# Margin comments on Ham quenching, with the SiV⁻ ground state in diamond as an inverse problem

**The result under comment.** An orbital doublet E is coupled linearly to one e vibration of quantum $\hbar\omega$, with Jahn–Teller energy $E_{JT}$. Within the vibronic ground doublet, electronic operators of symmetry A₂ are multiplied by $p$ and those of symmetry E by $q=(1+p)/2$. To first order in $x=E_{JT}/\hbar\omega$, $p=1-4x$.

**The data.** The SiV⁻ ground state is modelled as such a doublet with spin 1/2. The values below are made for the exercise and rounded as data are. Splittings are frequencies (energy divided by $h$), and the errors are independent standard errors.

| Quantity | Value | Error |
|---|---|---|
| $\Delta_0$, splitting without strain or field | 50 GHz | 0.5 GHz |
| $\lambda$, spin–orbit splitting calculated with clamped nuclei | 160 GHz | 8 GHz |
| $\Delta_\varepsilon$, splitting at E-type strain $\varepsilon$ = 5 × 10⁻⁵ | 100 GHz | 1 GHz |
| $D_B$, difference of the orbital splittings for spin up and spin down at $B$ = 1 T along the axis | 15 GHz | 0.3 GHz |

Strain and field are taken as free of error. Sought are $p$, $x$, the bare strain coupling $d$ and the bare orbital factor $g_L$.

## Comment 1, on "coupled linearly"

Let $\tau_z=\pm1$ label the orbital states $|\pm\rangle$ of angular momentum $\pm1$, and let $q_x,q_y$ be dimensionless coordinates. The vibronic Hamiltonian is

$$\frac{H}{\hbar\omega}=n_++n_-+1+k(\tau_xq_x+\tau_yq_y),$$

where $n_\pm$ count circular quanta. The operator in brackets has eigenvalues $\pm\rho$, with $\rho^2=q_x^2+q_y^2$. The lower potential sheet is therefore $\rho^2/2-k\rho=(\rho-k)^2/2-k^2/2$. Its minimum gives $x=k^2/2$.

To this are added, for spin $s=\pm1$, the electronic terms

$$\frac{h\lambda}{2}s\tau_z+d\varepsilon\tau_x+g_L\mu_BB\tau_z+\frac{g_s}{2}\mu_BBs .$$

They are kept to first order, that is, projected onto the vibronic ground doublet. Strain is taken to act through the electronic operator alone.

## Comment 2, on "two factors"

There are two factors but one unknown. $H$ conserves $n_+-n_-+\tau_z/2$, so one member of the ground doublet has the form

$$|\Psi_+\rangle=\sum_n\left(u_n|+;n,n\rangle+v_n|-;n+1,n\rangle\right),$$

where the numbers in the kets are $n_+,n_-$. Interchanging $+$ and $-$ throughout gives its partner $|\Psi_-\rangle$. Hence

$$p=\langle\Psi_+|\tau_z|\Psi_+\rangle=\sum_n(u_n^2-v_n^2),\qquad q=\langle\Psi_+|\tau_x|\Psi_-\rangle=\sum_nu_n^2 .$$

The $v_n$ drop out of $q$ because $|n+1,n\rangle$ and $|m,m+1\rangle$ are orthogonal for all $n,m$. Normalisation, $\sum_n(u_n^2+v_n^2)=1$, then gives $q=(1+p)/2$ at any strength of the linear coupling to this one mode.

## Comment 3, on "$1-4x$"

In first-order perturbation theory $v_0=-ku_0$. The weight transferred to the opposite orbital state is $k^2$ to leading order. It is lost from one sign of $\tau_z$ and gained by the other, so $p=1-2k^2=1-4x$.

## Comment 4, on "quenched by the same $p$"

Spin–orbit coupling and the orbital Zeeman term both contain $\tau_z$. Taking $\lambda$ and $p$ positive,

$$\Delta_0=p\lambda,\qquad hD_B=4pg_L\mu_BB .$$

The second relation follows because the orbital splittings for $s=\pm1$ are $p\lambda\pm2pg_L\mu_BB/h$. The spin Zeeman term shifts both orbital levels of one spin equally and cancels.

The ratio $D_B/\Delta_0=4g_L\mu_BB/(h\lambda)$ contains no $p$. These two splittings alone therefore cannot reveal the quenching. The clamped-nuclei value of $\lambda$ supplies the missing scale:

$$p=\frac{\Delta_0}{\lambda},\qquad g_L=\frac{hD_B\lambda}{4\mu_BB\Delta_0}.$$

The data give $p$ = 0.312, $q$ = 0.656 and $g_L$ = 0.857.

## Comment 5, on "weak coupling"

Solving $p=1-4x$ for $x$ would give 0.172. To replace this expansion, order the states of Comment 2 as $|+;0,0\rangle,|-;1,0\rangle,|+;1,1\rangle,\ldots$ and number them $i=0,1,2,\ldots$. Then $H/\hbar\omega$ is tridiagonal:

$$H_{ii}=i+1,\qquad H_{i,i+1}=k\sqrt{\lfloor i/2+1\rfloor},\qquad k=\sqrt{2x}.$$

Add $\eta\tau_z$, whose diagonal is $\eta(-1)^i$, and let $E_0(\eta)$ be the lowest eigenvalue. By the Hellmann–Feynman theorem, $p(x)=dE_0/d\eta$ at $\eta=0$.

With the first thirty states, $p$ is 0.357 at $x$ = 0.4 and 0.251 at $x$ = 0.6. The inferred $p$ lies between these values, so by continuity a root lies between the two $x$. Secant steps lead to

$$x=\frac{E_{JT}}{\hbar\omega}=$$ 0.471.

The weak-coupling inversion gives less than half of this value. The data fix the ratio $x$; obtaining $E_{JT}$ itself would require $\hbar\omega$ as a further datum.

The full $p(x)$ flattens as the coupling grows, whereas the first-order line $1-4x$ keeps its slope and turns negative beyond $x=1/4$. Both are plotted against $x=E_{JT}/\hbar\omega$, the full curve being computed with the first thirty states. The horizontal line at the inferred $p$ = 0.312 meets the first-order line at $x$ = 0.172 and the full curve only at $x$ = 0.471.

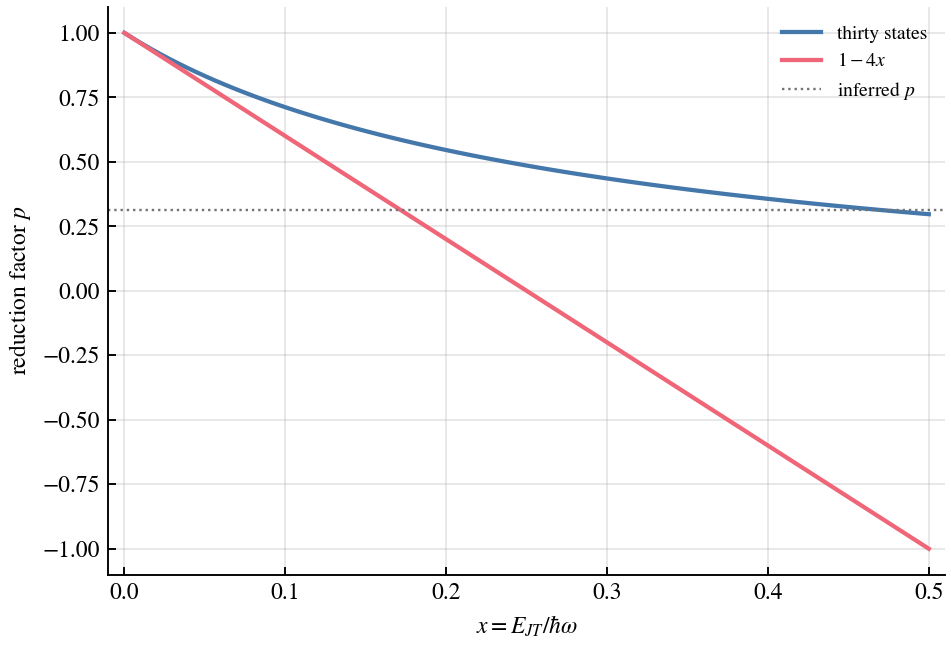

## Comment 6, on "operators of symmetry E"

Strain does not simply add to the spin–orbit splitting. For either spin, the projected Hamiltonian has diagonal elements $\pm hp\lambda/2$ and off-diagonal element $qd\varepsilon$. Its eigenvalues give

$$\Delta_\varepsilon^2=\Delta_0^2+\left(\frac{2qd\varepsilon}{h}\right)^2,$$

and therefore, taking $d$ positive,

$$d=\frac{h\sqrt{\Delta_\varepsilon^2-\Delta_0^2}}{(1+p)\varepsilon}.$$

This gives $d$ = 5.46 eV per unit strain. The vibronic coupling $qd$ is 3.58 eV.

## Comment 7, on errors

Differentiating the logarithm of $p=\Delta_0/\lambda$ and adding independent errors in quadrature gives

$$\left(\frac{\sigma_p}{p}\right)^2=\left(\frac{\sigma_{\Delta_0}}{\Delta_0}\right)^2+\left(\frac{\sigma_\lambda}{\lambda}\right)^2,\qquad \sigma_q=\frac{\sigma_p}{2},\qquad \sigma_x=\frac{\sigma_p}{|dp/dx|}.$$

The slope $dp/dx$ at the root, from the same matrix, is −0.561.

For $g_L$, the relative errors of $D_B$, $\lambda$ and $\Delta_0$ add in quadrature. The errors of $p$ and $g_L$ are not independent: $\lambda$ enters them with opposite powers and cancels from $pg_L$. The product has a relative error of 2.00 percent, against 5.48 percent for $g_L$.

For $d$, the datum $\Delta_0$ enters twice, through the square root and through $p$. Its two contributions must be added before squaring:

$$\frac{\delta d}{d}=\frac{\Delta_\varepsilon^2}{\Delta_\varepsilon^2-\Delta_0^2}\frac{\delta\Delta_\varepsilon}{\Delta_\varepsilon}-\left(\frac{\Delta_0^2}{\Delta_\varepsilon^2-\Delta_0^2}+\frac{p}{1+p}\right)\frac{\delta\Delta_0}{\Delta_0}+\frac{p}{1+p}\frac{\delta\lambda}{\lambda}.$$

Since $0<p<1$, the coefficient of $\delta\lambda/\lambda$ is below 1/2. An error in the calculated $\lambda$ thus reaches $d$ at less than half its relative size, while it reaches $p$ and $g_L$ in full. The three terms, squared with standard errors inserted and summed, give a relative error of 1.88 percent.

## The inferred parameters

| Parameter | Value | Standard error |
|---|---|---|
| $p$ | 0.312 | 0.016 |
| $q$ | 0.656 | 0.0080 |
| $E_{JT}/\hbar\omega$ | 0.471 | 0.028 |
| $g_L$ | 0.857 | 0.047 |
| $d$ | 5.46 eV | 0.10 eV |

Four data determine the four independent parameters $\lambda,x,g_L,d$, so no datum is left over to test the one-mode linear model.